Regeneration time constant of a symmetric latch with Miller coupling

1. Premises

A latch consists of two inverters in a loop. Its two storage nodes have voltages V₁ and V₂, measured from ground. Inverter 1 has its input on node 2 and drives node 1; inverter 2 has its input on node 1 and drives node 2. The rate at which a small difference between V₁ and V₂ grows follows from five premises.

(P1) The inverters are identical and quasi-static. Each delivers to its output node a conduction current I(Vin, Vout) that is fixed by the instantaneous input and output voltages. The current is counted positive into the node, and I is twice continuously differentiable over the voltages considered.

(P2) There is a voltage VM between ground and the supply VDD at which I(VM, VM) = 0. At this point the transconductance and the output conductance are defined by

gm = −∂I/∂Vin,  go = −∂I/∂Vout,  (1)

and both are positive. They belong to a whole inverter, so each is the sum of the contributions of its pull-up and pull-down transistors.

(P3) Each node has a constant capacitance C > 0 to ground, and a constant capacitance Cc ≥ 0 joins the two nodes. The supply is fixed, so a capacitance to the supply, or to any other fixed potential, is counted in C. The symbol Cc denotes the total capacitance between the nodes, including the input-to-output capacitances of both inverters.

(P4) The latch is released at t = 0. Afterwards no other current reaches the nodes: there is no external drive, no leakage and no noise.

(P5) The departures of V₁ and V₂ from VM are small enough for I to be replaced by its first-order Taylor expansion. Section 7 bounds the resulting error for a definite transistor model.

2. Node equations

The charge on node 1 is CV₁ + Cc(V₁ − V₂), and that on node 2 is CV₂ + Cc(V₂ − V₁). By (P4), each charge changes at the rate at which the inverter driving that node supplies current. With constant capacitances this gives

(C + Cc) dV₁/dt − Cc dV₂/dt = I(V₂, V₁),
(C + Cc) dV₂/dt − Cc dV₁/dt = I(V₁, V₂).  (2)

The coefficients of the two derivatives form a matrix with determinant (C + Cc)² − Cc² = C(C + 2Cc), which is positive. The equations can therefore be solved for the derivatives. Since I is continuously differentiable, the Picard–Lindelöf theorem then assigns a unique trajectory to each initial state.

By (P2), both right-hand sides vanish at V₁ = V₂ = VM. This equilibrium is the balanced point.

Exchanging the labels 1 and 2 leaves (2) unchanged. A trajectory that starts with V₁ = V₂ thus coincides with its mirror image and keeps V₁ = V₂. By uniqueness, no other trajectory can reach this line in a finite time. The sign of V₁ − V₂ is consequently preserved: the node that is higher at release remains the higher one. This conclusion does not use (P5).

3. Linearisation

Write V₁ = VM + v₁ and V₂ = VM + v₂. Taylor's theorem and the definitions (1) give, for an input departure x and an output departure y,

I(VM + x, VM + y) = −gm x − go y + O(x² + y²).  (3)

For inverter 1 the input departure is v₂ and the output departure is v₁; for inverter 2 the roles are reversed. Dropping the remainder by (P5), we obtain

(C + Cc) dv₁/dt − Cc dv₂/dt = −go v₁ − gm v₂,
(C + Cc) dv₂/dt − Cc dv₁/dt = −go v₂ − gm v₁.  (4)

The nodes are coupled in two ways, through the transconductance on the right and through the capacitance Cc on the left. Both couplings respect the exchange symmetry, so they can be removed together by using one variable that is odd and one that is even under the exchange.

4. Differential and common modes

Define the differential voltage and the common-mode voltage by

vd = v₁ − v₂,  vcm = (v₁ + v₂)/2,  (5)

so that v₁ = vcm + vd/2 and v₂ = vcm − vd/2.

Subtract the second line of (4) from the first. On the left, the terms in C + Cc give (C + Cc) dvd/dt, and the cross terms give −Cc dv₂/dt + Cc dv₁/dt = Cc dvd/dt. On the right, the output conductance gives −go vd and the transconductance gives −gm v₂ + gm v₁ = +gm vd. Hence

(C + 2Cc) dvd/dt = (gm − go) vd.  (6)

Now add the two lines of (4). On the left the cross terms cancel the Cc part of the diagonal terms and leave C d(v₁ + v₂)/dt. On the right both conductances multiply −(v₁ + v₂). Division by 2 gives

C dvcm/dt = −(gm + go) vcm.  (7)

Equations (6) and (7) are independent first-order equations. With initial values vd0 and vcm0, and for gm ≠ go, their solutions are

vd(t) = vd0 exp(t/τ),  τ = (C + 2Cc)/(gm − go),  (8)

vcm(t) = vcm0 exp(−t/τcm),  τcm = C/(gm + go).  (9)

The node voltages follow from (5):

v₁(t) = vcm0 exp(−t/τcm) + (vd0/2) exp(t/τ),
v₂(t) = vcm0 exp(−t/τcm) − (vd0/2) exp(t/τ).  (10)

The two constants can match any initial state, so (10) is the general solution of (4).

The common mode decays at the rate (gm + go)/C, which does not contain Cc. The behaviour of the differential mode depends on the sign of gm − go. For gm < go the exponent in (8) is negative and the balanced point is stable. For gm = go equation (6) leaves vd constant, and the linear terms do not decide stability. For gm > go the difference grows and the balanced point is a saddle, with its stable direction along v₁ = v₂ and its unstable direction along v₁ = −v₂. We take gm > go from here on and call τ the regeneration time constant.

The condition for regeneration contains no capacitance. Setting (3) to zero shows that an unloaded inverter has the static gain y/x = −gm/go, so the condition is that the magnitude of this gain exceed 1. The capacitances set the speed of regeneration, and by (8) an increment of Cc lengthens τ twice as much as the same increment of C on each node.

5. Origin of the factor 2

Suppose that the two nodes move in a fixed ratio, v₂ = Kv₁. The current leaving node 1 through the coupling capacitor is then

Cc d(v₁ − v₂)/dt = (1 − K) Cc dv₁/dt.  (11)

Node 1 is loaded as if by a grounded capacitance (1 − K)Cc, which is Miller's theorem for this circuit. In the common mode K = 1: the voltage across the capacitor is constant and it carries no current. In the differential mode K = −1: the voltage across it changes twice as fast as either node voltage, and each node sees 2Cc in addition to C.

The ratio K is that of the moving voltages, and it must be distinguished from the static gain. To find it directly, insert v₁ = a₁ exp(st) and v₂ = a₂ exp(st) into (4):

[go + s(C + Cc)] a₁ + (gm − sCc) a₂ = 0,
(gm − sCc) a₁ + [go + s(C + Cc)] a₂ = 0.  (12)

The first line defines the gain of one loaded stage at the rate s,

A(s) = a₁/a₂ = −(gm − sCc)/[go + s(C + Cc)].  (13)

A nonzero solution of (12) requires its determinant to vanish. The determinant is a difference of two squares and factorises:

[go + s(C + Cc)]² − (gm − sCc)² = [sC + gm + go] [s(C + 2Cc) − (gm − go)].  (14)

Its roots are s = −1/τcm and s = 1/τ, in agreement with (8) and (9). Substitution in (13) gives A(−1/τcm) = +1 and A(1/τ) = −1, whereas A(0) = −gm/go. The difference therefore grows at the rate at which the capacitive load has reduced the magnitude of the stage gain to 1. The Miller multiplier is 2 whatever the static gain, provided that gm > go.

6. Consequences

Initial state. Let the act of release deposit charges Q₁ and Q₂ on the nodes of a balanced latch, in a pulse whose duration tends to zero. The inverter currents are bounded and carry no charge in this limit. Integrating the node equations across the pulse gives (C + Cc)v₁ − Cc v₂ = Q₁ and (C + Cc)v₂ − Cc v₁ = Q₂. Their difference and sum yield

vd0 = (Q₁ − Q₂)/(C + 2Cc),  vcm0 = (Q₁ + Q₂)/(2C).  (15)

Equal charges excite the decaying mode and leave vd at zero. An imbalance of charge starts regeneration.

Resolution time. Call the latch resolved when |vd| reaches a chosen level VR within the range of (P5). For 0 < |vd0| < VR, equation (8) gives the resolution time

tR = τ ln(VR/|vd0|).  (16)

Each reduction of the initial difference by a factor of 10 adds τ ln 10, and tR has no upper bound as vd0 tends to zero. If the common-mode offset is initially the larger, |vcm0| > |vd0|, equating the magnitudes of (8) and (9) shows that the difference overtakes it at

tx = ln(|vcm0|/|vd0|)/(1/τ + 1/τcm).  (17)

Probability of remaining unresolved. Suppose that, over repeated releases, vd0 is uniformly distributed between −W and W, with W < VR. By (8), the latch is unresolved at time t if |vd0| < VR exp(−t/τ). Once this interval lies inside the range of the distribution, the probability is the ratio of the two widths:

P(t) = (VR/W) exp(−t/τ),  for t ≥ τ ln(VR/W).  (18)

The waiting time needed to reach a target probability P₀ is therefore

tP = τ ln[VR/(W P₀)].  (19)

At fixed C, gm, go and voltage levels, the coupling capacitance multiplies τ, tR and tP by the same factor 1 + 2Cc/C. In P(t) this factor divides the exponent.

Transistor width. Split C into a fixed load Cf and a transistor part Ct. Suppose that widening all transistors by a factor w multiplies I, Ct and Cc by w. The balanced point is unchanged, gm and go are multiplied by w, and in terms of the values at w = 1,

τ(w) = (Cf/w + Ct + 2Cc)/(gm − go).  (20)

For Cf > 0 the time constant falls with increasing width and approaches the limit (Ct + 2Cc)/(gm − go). The Miller contribution is unaffected by the widening.

7. Error of the linearisation in a square-law model

Take an n-channel and a p-channel transistor with equal threshold magnitude VT > 0, equal gain factor k and equal channel-length modulation parameter λ > 0. When both conduct in saturation, their currents are taken to be

In = (k/2)(Vin − VT)² (1 + λVout),
Ip = (k/2)(VDD − Vin − VT)² [1 + λ(VDD − Vout)],  (21)

and I = Ip − In. The two currents are equal at VM = VDD/2. Define the overdrive Vov = VDD/2 − VT, taken positive, and b = 1 + λVDD/2. In terms of the departures x and y,

I = (k/2)[(Vov − x)²(b − λy) − (Vov + x)²(b + λy)] = −2kbVov x − kλVov² y − kλx²y.  (22)

Comparison with (3) identifies

gm = 2kbVov,  go = kλVov².  (23)

Since 2b > λVDD > λVov, this model has gm > go. All four transistors of the latch conduct if |v₁| and |v₂| are less than Vov. They are saturated if each drain-source voltage is at least the gate overdrive in magnitude, which reduces to |vd| ≤ VT.

Insert (22) into (2), keeping the cubic term, and form the difference and the sum as before. With v₁v₂ = vcm² − vd²/4 the result is

dvd/dt = (vd/τ) [1 + (4vcm² − vd²)/Vs²],  (24)

C dvcm/dt = −[gm + go + kλ(vcm² − vd²/4)] vcm,  (25)

where Vs² = 4(gm − go)/(kλ). The voltage Vs sets the scale against which (P5) requires the departures to be small.

Choose VR < Vs, VR ≤ VT and |vcm0| + VR/2 < Vov. While |vd| ≤ VR, we have kλvd²/4 < gm − go, so the bracket in (25) exceeds 2go and |vcm| cannot increase. The transistors thus stay conducting and saturated up to resolution. The bracket in (24) then lies between 1 − VR²/Vs² and 1 + 4vcm0²/Vs². Integrating d ln|vd|/dt between these limits confines the resolution time tN of the nonlinear model to

tR/(1 + 4vcm0²/Vs²) ≤ tN ≤ tR/(1 − VR²/Vs²).  (26)

For vcm0 = 0, equation (25) keeps vcm at zero and (24) separates:

dt = τ [1/vd + vd/(Vs² − vd²)] dvd.

Integration up to the level VR gives

tN = tR + (τ/2) ln[(Vs² − vd0²)/(Vs² − VR²)].  (27)

The added term stays finite as vd0 tends to zero. The logarithmic divergence of the resolution time is thus governed by the time constant (8) of the linear theory.

8. Numerical illustration: a 6T SRAM cell released from balance

A six-transistor (6T) static memory cell consists of the two inverters and two access transistors that connect the storage nodes to the bit lines. The cell is held near its balanced point through the access transistors, which are turned off at t = 0. Afterwards they are taken to carry no current, and the word line and bit lines stay at fixed potentials, so that their capacitances to the storage nodes are part of C.

The cell is a model system with the matched transistors of (21), operated at VDD = 0.8 V. Its assumed parameters are VT = 0.25 V, k = 400 µA/V², λ = 1 V⁻¹, C = 0.2 fF and a gate-drain capacitance Cgd = 0.02 fF for each inverter transistor. All results below are those of this model.

Each of the four inverter transistors has its gate on one storage node and its drain on the other. With no further coupling assumed, Cc = 4Cgd = 0.0800 fF, and the differential mode sees C + 2Cc = 0.360 fF. The overdrive is Vov = 0.150 V, and (23) gives gm = 168 µS and go = 9 µS, a static gain of magnitude 18.7. Equations (8) and (9) then give

τ = 2.26 ps,  τcm = 1.13 ps.

With Cc omitted, the regeneration time constant would be 1.26 ps. The coupling slows regeneration by the factor 1 + 2Cc/C = 1.80.

Let the release leave vd0 = 5 mV and vcm0 = −20 mV, and take VR = 200 mV. By (17) the difference overtakes the common-mode offset after 1.04 ps. By (16) the cell resolves, with node 1 high, at tR = 8.35 ps, when the magnitude of the common mode has fallen to 12 µV in the linear theory. Each tenfold reduction of vd0 would add 5.21 ps.

On a logarithmic scale the difference rises along a straight line, crosses the falling common mode at tx and reaches VR at tR. The lines are the magnitudes of (8) and (9) for this cell, with vd0 = 5 mV and vcm0 = −20 mV; above VR they only extrapolate the linear theory. With Cc omitted and the same initial voltages, the common mode is unchanged, but the line of the difference is steeper by the factor 1.80 and reaches VR after 4.64 ps.

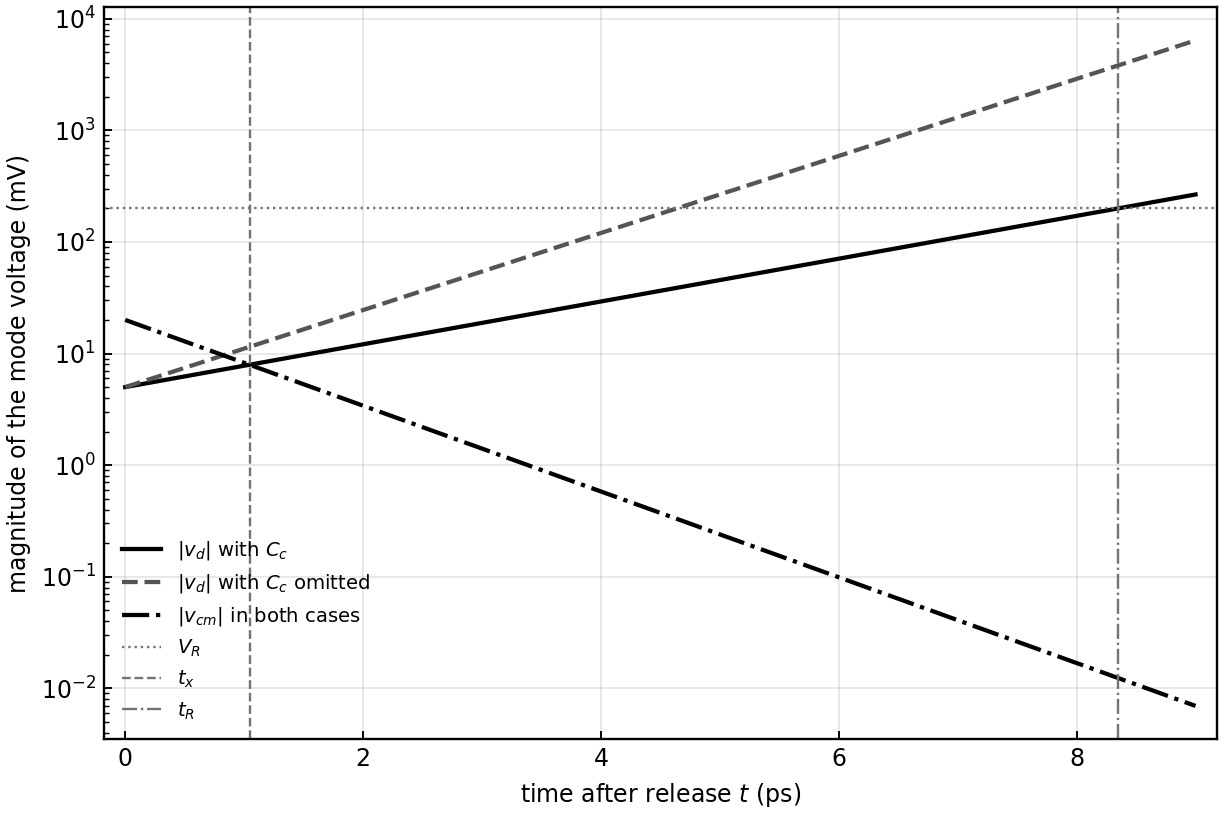

Here Vs = 1.26 V, and the three conditions preceding (26) are met. The resolution time of the nonlinear model therefore lies between 8.34 ps and 8.57 ps. For a release with the same vd0 and vcm0 = 0, equation (27) gives 8.38 ps, which exceeds the linear result by 0.35 percent.

Finally, let vd0 be uniformly distributed with W = 10 mV, and require a probability P₀ = 1 × 10⁻⁹ that the cell is still unresolved. Equation (19) gives a waiting time of 53.7 ps. The same calculation with Cc omitted would allow 29.8 ps. At that earlier time, by (18), the cell with its coupling capacitance is still unresolved with probability 3.8 × 10⁻⁵, which is 3.8 × 10⁴ times the target.